Crystal-field lattice sums at the cation site of MgO: six changes and their effects

I want to know how the crystal-field parameters at a cation site of MgO respond when I change one thing at a time: the number of ions included, the shape of the region summed, the pressure, a uniaxial stress, the presence of one distant ion, and the distance to a surface. For each change I first argue for the sign and rough size of the effect, and then I calculate it.

Model and conventions

I treat the ions as point charges on a rock-salt lattice. They do not polarise, and they stay in place unless I strain the lattice. The origin is a cation site and the axes run along the cube edges. The ion at R(l, m, n), with integers l, m, n, carries the charge (−1)^(l+m+n) Ze. I assume Z = 2 and a nearest-neighbour distance R = 2.1 Å.

The origin holds a probe ion with one d electron, whose charge lies closer to the origin than any other ion. I assume the radial moments ⟨r²⟩ = 0.4 Å² and ⟨r⁴⟩ = 0.3 Å⁴ and hold them fixed under every change. All energies below rest on these assumed parameters and belong to the model.

With κ = e²/(4πε₀), the potential energy of the electron among charges Z_j e at positions R_j is −κ Σ Z_j/|r − R_j|. I expand each inverse distance in Legendre polynomials P_k, use the addition theorem and average over the radial function. This gives an operator Σ B(k,q) C(k,q), where C(k,q) = √(4π/(2k+1)) Y(k,q) and Y(k,q) is a normalised spherical harmonic. Since C(k,0) = P_k(cos θ), the axial parameters are

B(k,0) = b_k S_k,  with b_k = κZ⟨r^k⟩/R^(k+1),  (1)

S_k = Σ′ χ P_k(u)/ρ^(k+1).  (2)

Here ρ is the distance of a site in units of R, u is the cosine of its polar angle, and the prime omits the origin. The sign χ is +1 for an anion and −1 for a cation, so an anion on the polar axis makes a positive contribution. The polar axis is [001] unless I say otherwise. The sums S_k are pure numbers fixed by the geometry, and the energy scales are b₂ = 1.24 eV and b₄ = 0.212 eV.

Rank 0 shifts all levels equally, and I drop it. Within one shell, parity and the triangle rule leave k = 2 and 4 for a d electron, and k = 6 as well for an f electron. For rank 6 I follow the pure number S₆.

The squares of three direction cosines add up to 1, so P₂ sums to zero over any set of equidistant sites with cubic symmetry. At the cubic site the d electron therefore feels rank 4, with q = 0 and ±4. The q = ±4 terms do not shift the z² and xz orbitals, in which P₄ has the mean values 2/7 and −4/21. The splitting between the e and t₂ levels is thus

Δ = (2/7 + 4/21) B(4,0) = (10/21) B(4,0).  (3)

Which sums converge

The sites whose largest coordinate has magnitude M form the surface of a cube. They number (2M+1)³ − (2M−1)³ = 24M² + 2, which is at most 26M², and each has ρ ≥ M. Because |P_k| ≤ 1, comparison with an integral bounds everything outside the cube M = N:

Σ over M > N of |P_k|/ρ^(k+1) ≤ 26/[(k − 2) N^(k−2)],  for k > 2.  (4)

Ranks 4 and 6 converge absolutely, and I may add their terms in any order.

For rank 2 the number of sites between ρ and ρ + dρ grows as ρ² dρ while the terms fall as ρ⁻³. The sum of magnitudes diverges like ∫dρ/ρ, for the anions and the cations separately. I have to state an order of summation.

I do so by forming neutral groups. The leading terms of a neutral group cancel, which leaves differences of P₂/ρ³ that fall at least as fast as ρ⁻⁴. The sum over groups then converges absolutely. My group is the small cube of edge R, with one eighth of the charge of each of its four anions and four cations. Filling a box with these cubes gives weight 1 to interior sites, 1/2 to sites on faces, 1/4 to sites on edges and 1/8 to corners. These are Evjen's weights, and this grouped sum is my definition of S₂, in the strained lattice too.

A formula for the whole lattice

Since the grouped sum converges absolutely, I may collect it in (001) planes. I let the plane spacing be cR while the spacing within a plane stays R, so that c = 1 is the cubic lattice.

Each plane is a checkerboard of charges. Its Fourier components have wave vectors π(μ, ν), with μ and ν odd integers of either sign, and magnitudes G = π√(μ² + ν²). The two-dimensional Fourier transform of 1/ρ at height z is (2π/G) exp(−G|z|). On the axis through a site, the sum of (−1)^(l+m)/ρ over one plane is therefore Σ (2π/G) exp(−G|z|), where Σ runs over μ and ν.

For even k, P_k(u)/ρ^(k+1) is the k-th derivative of 1/ρ with respect to z, divided by k!. Plane n ≠ 0 thus contributes to S_k the amount

−(−1)^n (2π/k!) Σ G^(k−1) exp(−G|n|c).  (5)

In the plane n = 0 every site has u = 0. I put s = (k+1)/2, which exceeds 1 for k ≥ 2. Jacobi's two-square theorem gives Σ′(l² + m²)^(−s) = 4ζ(s)β(s), with Riemann's ζ and Dirichlet's β(s) = 1 − 3^(−s) + 5^(−s) − …. The cations of this plane form the same square lattice enlarged by √2, so their share is the fraction 2^(−s). Anions minus cations then give 4β(s)η(s), where η(s) = (1 − 2^(1−s))ζ(s). Adding the geometric series of (5) on both sides of the plane, I obtain

S_k(c) = 4P_k(0) β(s)η(s) + (4π/k!) Σ G^(k−1)/(exp(Gc) + 1).  (6)

I evaluate the sums with |μ| and |ν| up to 11. For k = 2 and c = 1 the two terms are -1.32294 and 1.32294. They cancel, as cubic symmetry demands.

Change 1: from six neighbours to the whole lattice

Reasoning. A shell contributes its sign χ times its angular sum ΣP_k, divided by ρ^(k+1). The six anions of type (1,0,0) have ΣP₄ = 2 + 4(3/8) = 7/2 and ΣP₆ = 2 − 4(5/16) = 3/4.

The twelve cations of type (1,1,0) have ΣP₄ = −7/4 and ΣP₆ = −39/16. Both the charge and the angular sum are reversed, so this shell reinforces the first in both ranks. The eight anions of type (1,1,1) have ΣP₄ = −28/9 and ΣP₆ = 16/9, so they oppose the first shell in rank 4 and reinforce it in rank 6. The six cations of type (2,0,0) oppose it in both.

In rank 4 I therefore expect cancellation. The net change should be smaller than the 8.8 percent that the second shell adds, and this argument leaves its sign open. In rank 6 I expect an increase near the second shell's 29 percent.

Calculation. The first five shells contribute as follows.

(1,0,0), 6 anions: 3.5000 to S₄ and 0.7500 to S₆
(1,1,0), 12 cations: 0.3094 to S₄ and 0.2154 to S₆
(1,1,1), 8 anions: -0.1996 to S₄ and 0.0380 to S₆
(2,0,0), 6 cations: -0.1094 to S₄ and -0.0059 to S₆
(2,1,0), 24 anions: 0.0501 to S₄ and -0.0073 to S₆

In rank 4 the second, third and fourth shells add up to 0.0004, less than a tenth of the fifth. For the whole lattice, equation (6) gives S₄ = 3.5786 and S₆ = 0.9895. A direct sum with Evjen's weights over the cube |l|, |m|, |n| ≤ 4 gives 3.5786 and 0.9895.

The whole lattice thus raises B(4,0) by 2.2 percent above the six-neighbour value, and B(6,0) by 32 percent. The correction in rank 6 is more than ten times that in rank 4, although its terms fall faster with distance. The small correction in rank 4 comes from the cancellation between shells. My reference values for the remaining changes are B(4,0) = 0.757 eV and, from (3), Δ = 0.360 eV.

Change 2: the shape of the region summed

I replace a large cube by a box with half-widths Λ, Λ and γΛ along x, y and z, and I follow the two sublattices separately.

Reasoning. Flattening the cube removes the regions around the poles, where P₂ is positive. The anion part of S₂, which is zero in the cube, should turn negative. Its size should not depend on Λ, because the number of sites removed grows as Λ³ and each term falls as Λ⁻³. The cation part should change by the opposite amount. By (4), any change in S₄ or S₆ vanishes as Λ grows.

Calculation. The region between the cube and the box lies far from the origin. Replacing the sum there by an integral makes an error of order 1/Λ, since the gradient of a term is of order Λ⁻⁴ and the boundary layer holds of order Λ² sites. Each sublattice has one site per volume 2R³.

I write P₂/ρ³ as half the second z derivative of 1/ρ and apply Gauss's theorem. The two faces normal to z together give −Ω, where Ω is the solid angle that one of them subtends at the origin:

Ω(γ) = 4 arctan[1/(γ√(2 + γ²))].

The cube has Ω = 2π/3. For Λ → ∞ the two parts of S₂ are therefore

anion part = π/3 − Ω(γ)/2,  cation part = −π/3 + Ω(γ)/2.  (7)

The anion part runs from −2π/3 for a thin slab, through zero for the cube, to π/3 for a long needle. For γ = 1/2, equation (7) gives -0.807. A direct sum with Evjen's weights over the box with half-widths 6, 6 and 3 gives -0.808 for the anions and 0.807 for the cations.

If I summed the anions over the flat box and the cations over a cube, I would find B(2,0) = −1.00 eV in an undistorted lattice, however large the two regions were. When both sublattices fill the same box, the shape terms cancel and S₂ stays zero. A single sublattice has no rank-2 sum independent of shape, whereas the neutral lattice has one.

Change 3: hydrostatic pressure

For this change and the next I use linear elasticity with the compiled values for MgO, C₁₁ = 306 GPa, C₁₂ = 95 GPa and C₄₄ = 157 GPa (Råsander 2015). I assume that the probe ion does not alter the local stiffness. Every ion sits at a centre of inversion, which a homogeneous strain preserves, so the ions follow the strain without further displacement. I count compression as p > 0, take p = 1 GPa and work to first order in p.

Reasoning. Pressure shortens all distances in the same ratio and changes no angle. Each S_k stays as it is, and the response comes from the factor R^−(k+1) in b_k. I expect B(4,0) to rise by five times the fractional shortening and B(2,0) to stay zero.

Calculation. Hooke's law gives the linear strain −p/(C₁₁ + 2C₁₂), a shortening of 0.202 percent. By (1),

fractional change of B(k,0) = (k + 1)p/(C₁₁ + 2C₁₂),  for k = 4 and 6.  (8)

B(4,0) and Δ rise by 1.01 percent, which adds 3.63 meV to Δ. B(6,0) rises by 1.41 percent. The six-neighbour model predicts the same fractional changes, because every shell scales alike.

Change 4: uniaxial stress along [001] or [111]

I take the stress axis as the polar axis. For either direction the strain is an isotropic part plus a stretch by the factor 1 + δ along that axis. The isotropic part rescales a rank-2 sum that is zero, so B(2,0) is proportional to δ in first order.

For compression along [001], Hooke's law gives δ = ε_zz − ε_xx = −p/(C₁₁ − C₁₂) = −0.474 percent. For compression along [111], each shear stress in the cube axes is −p/3 and each off-diagonal strain is −p/(6C₄₄). A stretch δ along [111] has off-diagonal elements δ/3, so δ = −p/(2C₄₄) = −0.318 percent.

Reasoning. Compression along [001] brings the two axial anions closer. They have P₂ = 1, so B(2,0) should become positive. The six neighbours give S₂ = 2/(1 + δ)³ − 2, or −6δ in first order, and I predict 35.4 meV.

Seen from [111], all six neighbours have u² = 1/3, where P₂ vanishes. Compression tilts them towards the equator, where P₂ is negative, so B(2,0) should become negative. The stretch changes u² by 2δu²(1 − u²) = 4δ/9 and hence P₂ by 2δ/3. The six neighbours give S₂ = 4δ, and I predict −15.8 meV.

Calculation. A stretch along z changes each term of (2) by δ times

z ∂/∂z [P₂(u)/ρ³] = −[(9/7)P₂(u) + (12/7)P₄(u)]/ρ³.

These terms again fall as ρ⁻³, so I keep the neutral groups and sum over a cube. The P₂ part drops out by cubic symmetry, which leaves

S₂ = −(12/7) T δ,  with T = Σ′ χ P₄(u)/ρ³.  (9)

For the [001] axis, the direct sum over |l|, |m|, |n| ≤ 4 gives T = 3.471 and a slope dS₂/dδ = -5.950. Differentiating (6) at c = 1 is an independent route:

dS₂/dδ = −(π/2) Σ G²/cosh²(G/2) = -5.950.

For the [111] axis I need no new sum. The average of P₄ over the four body diagonals and its average over the three cube axes are both rank-4 harmonics of cubic symmetry. There is one such harmonic up to a factor, so the two averages are proportional. For the site (1,0,0) they are −7/18 and 7/12, with ratio −2/3. Hence T about [111] is −2/3 times T about [001], and the slope is 3.966.

The whole lattice gives B(2,0) = 35.1 meV for compression along [001] and −15.7 meV for compression along [111]. Both signs are as predicted, and both magnitudes lie 0.84 percent below the six-neighbour estimates. The ratio of the [111] response to the [001] response is

−(C₁₁ − C₁₂)/(3C₄₄) = −0.448.

The assumed charge, distance and radial moments cancel in this ratio. Tension reverses both signs.

Change 5: one cation removed

I return to the unstrained lattice and remove the cation at (0, 0, n), with n even and positive. All other ions stay fixed.

Reasoning. Removing a positive charge is equivalent to adding a negative one on the polar axis, so B(2,0) and B(4,0) should both increase. Rank 2 starts from zero and falls more slowly with distance, so I expect it to carry the larger shift.

Calculation. One term with χ = −1 and u = 1 leaves the sum (2). Therefore

change of S_k = 1/n^(k+1).  (10)

For n = 2, S₂ becomes 1/8 and S₄ gains 1/32. This gives B(2,0) = 155 meV, while B(4,0) rises by 6.61 meV, or 0.87 percent. In the first-order formula (9), the same B(2,0) would take a compression of 4.43 GPa along [001].

For n = 4 the shifts are 19.4 meV in rank 2 and 0.207 meV in rank 4. By (1) and (10), their ratio is n²R²⟨r²⟩/⟨r⁴⟩, so the preponderance of rank 2 grows as the square of the distance to the vacancy.

Change 6: a surface nearby

I now remove all planes with n > d and leave the rest of the crystal unrelaxed. The probe lies d planes below a (001) surface, and d = 0 puts it in the surface plane. I sum the remaining crystal in whole neutral planes.

Reasoning. At d = 0 the probe loses the anion above it, which lowers both S₂ and S₄ by 1. It also loses four cations at u = 1/√2, where P₂ = 1/4 and P₄ = −13/32. Their removal should weaken the drop in rank 2 and deepen it in rank 4. These five ions give the estimates −0.646 for the change of S₂ and −1.29 for the change of S₄.

For a deeper site, the nearest missing ion lies on the axis. It is a cation for odd d and an anion for even d, so the sign should alternate with depth. Each missing plane is neutral, and (5) makes me expect an exponential decay.

Calculation. I subtract the terms (5) for n > d at c = 1. The geometric series gives

change of S_k = −(−1)^d (2π/k!) Σ G^(k−1) exp(−Gd)/(exp(G) + 1).  (11)

At d = 0 the changes are −0.661 in S₂ and −1.17 in S₄. The first is smaller than 1 in magnitude and the second larger, as predicted. B(4,0) falls by 32.8 percent.

I can check the rank-2 value in closed form. In the bulk, the planes above and below together cancel the contribution −2β(3/2)η(3/2) of the plane n = 0. Removing those above leaves half of it, so S₂ = −β(3/2)η(3/2) = −0.661.

The axial parameter at the first three depths is:

d = 0: B(2,0) = −823 meV
d = 1: B(2,0) = 9.50 meV
d = 2: B(2,0) = −0.112 meV

The smallest wave vector, G = π√2, governs (11) at large d. The ratio of successive values therefore tends to −exp(−π√2) = −0.0118.

At d = 1 the nearest missing ion is the cation at (0, 0, 2), the same one that I removed in Change 5. Taken away alone, it produces B(2,0) = 155 meV. Taken away together with the rest of its neutral plane and all planes beyond, it leaves a B(2,0) of the same sign that is smaller by a factor of 16.4.

The gap between the two cases widens rapidly with depth, because the effect of the surface falls exponentially while that of the nearest missing ion alone falls only as 1/(d + 1)³. I plot the magnitude of B(2,0) on a logarithmic scale, from (11) for the surface and from (10) with n = d + 1 for the single ion, both with b₂ = 1.24 eV. Only integer d correspond to lattice sites, and in both cases B(2,0) is negative for even d and positive for odd d.

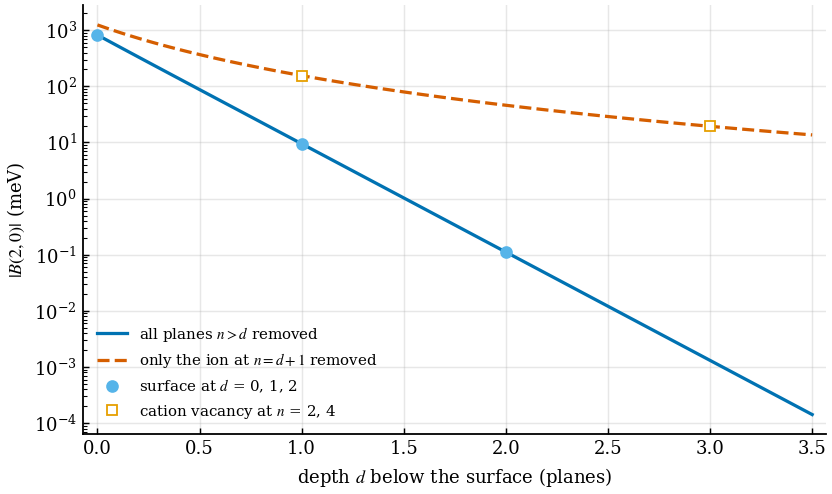

